\section{Two diffraction orders and the edge-count bound}

\subsection{Premises and general bound}

Let several exposures print patterns that are uniform along $y$ and share the period $P$ along $x$. $P$ is a common period, which need not be the smallest one. All exposures use the vacuum wavelength $\lambda$ and the numerical aperture $\mathrm{NA}$. The fields are scalar, the source is a set of mutually incoherent plane waves, the doses add linearly, and the resist responds to the local total dose $D(x)$ with one threshold $T$. A line is a maximal open interval of finite length, bounded by edges, in which $D>T$.

Write $q=2\pi/P$, and let $\alpha$ be the $x$ component of a wavevector divided by $2\pi/\lambda$. A source wave with $\alpha=\alpha_0$ produces orders $m$ at $\alpha_0+m\lambda/P$, and an order that passes the pupil has $|\alpha_0+m\lambda/P|\le\mathrm{NA}$. Two orders $m$ and $m'$ that pass together therefore obey $|m-m'|\lambda/P\le 2\,\mathrm{NA}$. Their interference contributes the harmonic $e^{i(m-m')qx}$ to the intensity, so each image is a trigonometric polynomial of degree at most
\begin{equation}
M=\left\lfloor \frac{2\,\mathrm{NA}\,P}{\lambda}\right\rfloor .
\label{eq:M}
\end{equation}
Summing over source points and exposures changes the coefficients but adds no harmonic above $M$. Hence
\begin{equation}
f(x)=D(x)-T=\sum_{m=-M}^{M}c_m e^{imqx},\qquad
z^{M}f=\sum_{m=-M}^{M}c_m z^{m+M},\quad z=e^{iqx}.
\label{eq:poly}
\end{equation}
Unless $f$ vanishes identically, in which case there is no line, the right-hand polynomial has at most $2M$ roots, counted with multiplicity. Since $dz/dx\neq0$, a zero of $f$ has the same multiplicity as the corresponding root in $z$. Each line has two ends at zeros of $f$. If two lines touch at a point, $f$ is zero there and positive on both sides, so this zero has multiplicity at least two and supplies both ends. For $N$ lines per period this gives $2N\le 2M$, or
\begin{equation}
N\le\left\lfloor \frac{2\,\mathrm{NA}\,P}{\lambda}\right\rfloor .
\label{eq:bound}
\end{equation}

For a KrF exposure with $\lambda=248$ nm, $P=1000$ nm and $\mathrm{NA}=0.80$, the ratio $2\,\mathrm{NA}\,P/\lambda$ is 6.45, and the bound is $M=6$ lines per period.

\subsection{The two-order model}

Let $M\ge1$, and keep two orders of equal amplitude at $\alpha=\pm M\lambda/(2P)$. By Eq.~(\ref{eq:M}) both pass the pupil. In the KrF setting they are the orders $m=\pm3$ of an on-axis wave, at $\alpha=\pm0.744$, and an ideal mask with amplitude transmission $\cos 3qx$ supplies them. With its mean set to one, the image is
\begin{equation}
I(x)=\left|\frac{e^{iMqx/2}+e^{-iMqx/2}}{\sqrt2}\right|^2=1+\cos Mqx .
\label{eq:image}
\end{equation}

Now add $K$ exposures with mean doses $d_k>0$ and shifts $s_k$. Define
\begin{equation}
S=\sum_{k=1}^{K}d_k,\qquad
C=\sum_{k=1}^{K}d_k e^{iMqs_k}=|C|e^{i\varphi}.
\label{eq:C}
\end{equation}
The cosines add as phasors:
\begin{equation}
D(x)=\sum_{k=1}^{K}d_k I(x-s_k)=S+|C|\cos(Mqx-\varphi).
\label{eq:sum}
\end{equation}
Any number of exposures thus collapses to one cosine with the original pitch $P/M$. If $C=0$, the dose is constant and there is no line. If $C\neq0$, put $\kappa=(T-S)/|C|$. For $|\kappa|<1$ the edges and the line width are
\begin{equation}
x_j^{\pm}=\frac{\varphi+2\pi j\pm\arccos\kappa}{Mq},\quad j=0,\dots,M-1,
\qquad
w=\frac{P}{\pi M}\arccos\kappa ,
\label{eq:edges}
\end{equation}
with positions taken modulo $P$. There are $M$ lines and $2M$ edges per period. At $\kappa=-1$ the $M$ lines touch at $M$ double zeros. For $\kappa\ge1$ no point exceeds the threshold, and for $\kappa<-1$ every point does, so neither case has a line.

\subsection{Numbers for two exposures}

Take a model process with assumed doses $d_1=1\,D_0$ and $d_2=0.6\,D_0$ and an assumed threshold $T=1.7\,D_0$, where $D_0$ is the dose unit. The first exposure has $s_1=0$. The second has $s_2=s$, for which three values are compared: zero, an assumed 40 nm, and half a pitch, $P/(2M)$. For two exposures Eq.~(\ref{eq:C}) gives
\begin{equation}
|C|^2=d_1^2+d_2^2+2d_1d_2\cos Mqs .
\label{eq:two}
\end{equation}
The table follows from Eqs.~(\ref{eq:edges}) and (\ref{eq:two}). Its third column is the centre $\varphi/(Mq)$ of the line with $j=0$, and its last column counts sign changes of $D-T$ over one period and halves the count.

\begin{center}
\begin{tabular}{ccccc}
\hline
$s$ (nm) & $|C|/D_0$ & centre (nm) & $w$ (nm) & lines per period\\
\hline
0 & 1.60 & 0 & 80.0 & 6\\
40 & 1.20 & 13.9 & 78.9 & 6\\
83.3 & 0.400 & 0 & 69.9 & 6\\
\hline
\end{tabular}
\end{center}

The last row is the attempt to interleave a second set of lines with the first. At $s=P/(2M)$ the two cosines have opposite signs, and
\begin{equation}
D(x)=d_1+d_2+(d_1-d_2)\cos Mqx .
\label{eq:interleave}
\end{equation}
At $x=P/(2M)$, where the second image has a maximum, the total dose is $2d_2=1.20\,D_0$, which lies below $T$. At $x=0$ it is $2d_1=2\,D_0$, which lies above $T$. The second exposure lowers the modulation and creates no line of its own. With equal doses the modulation cancels completely.

Does a second exposure shifted by half a pitch print lines between the first ones? The total dose $D(x)$ is plotted for the three shifts of the table, with $d_1=1\,D_0$, $d_2=0.6\,D_0$ and $T=1.7\,D_0$ held fixed. Each curve exceeds the threshold in only one interval per pitch, and for $s=P/(2M)$ the dose has a minimum at the marked position, where the added line was meant to appear.

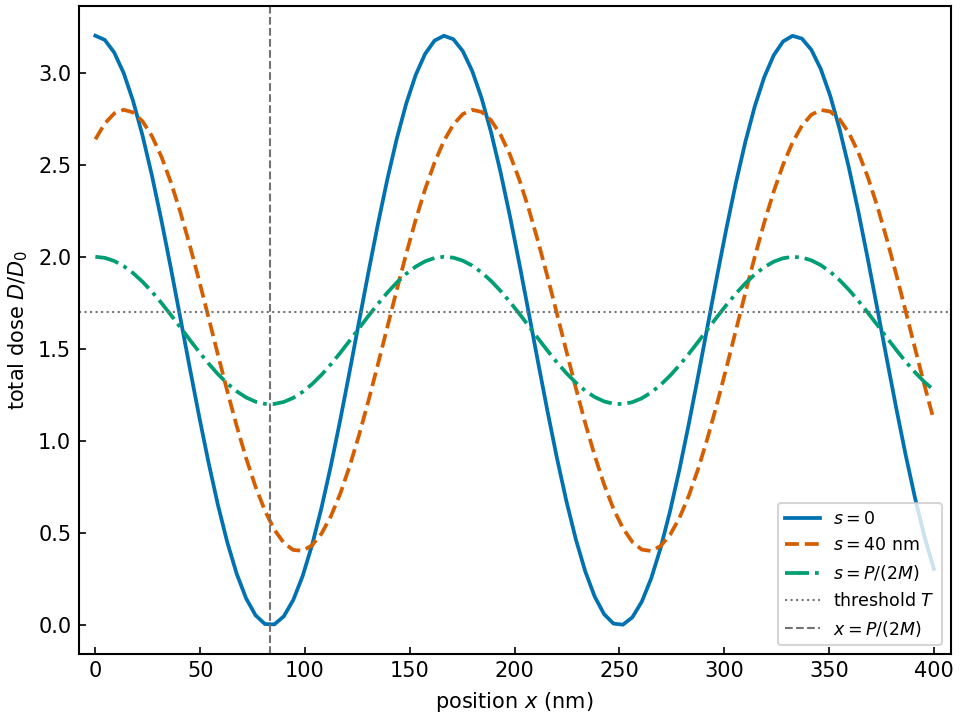

\subsection{Comparison with the general statement}

For $C\neq0$ the polynomial of Eq.~(\ref{eq:poly}) becomes, in the model,
\begin{equation}
z^{M}f=\frac{|C|}{2}\left(e^{-i\varphi}z^{2M}-2\kappa z^{M}+e^{i\varphi}\right),
\label{eq:modelpoly}
\end{equation}
and its roots satisfy
\begin{equation}
z^{M}=e^{i\varphi}\left(\kappa\pm i\sqrt{1-\kappa^2}\right).
\label{eq:roots}
\end{equation}
For $|\kappa|<1$ the right-hand side has modulus one. All $2M$ roots then lie on the unit circle, and each is an edge of Eq.~(\ref{eq:edges}). No root is left for a further edge, so the model attains the bound (\ref{eq:bound}) with equality. Other mask spectra, source shapes, doses and shifts move the roots, but the degree of the polynomial still limits their number to $2M$.

The single threshold on the summed dose is an essential premise. Suppose instead that the image $I(x)$ and its copy shifted by $P/(2M)$ are developed separately, each at a threshold $\tau$ with $1<\tau<2$ in units of its mean dose, and that the two line patterns are then united. Each line has the width
\begin{equation}
w_1=\frac{P}{\pi M}\arccos(\tau-1)<\frac{P}{2M},
\label{eq:separate}
\end{equation}
because the arccosine is below $\pi/2$. Neighbouring centres are $P/(2M)$ apart, so the lines stay separate and the union has $2M$ of them per period. For an assumed $\tau=1.5$ the KrF model gives 12 lines of width 55.6 nm with gaps of 27.8 nm. The optical images are the same as in the interleaved sum. The number of lines doubles because each image passes its own threshold before the patterns are combined.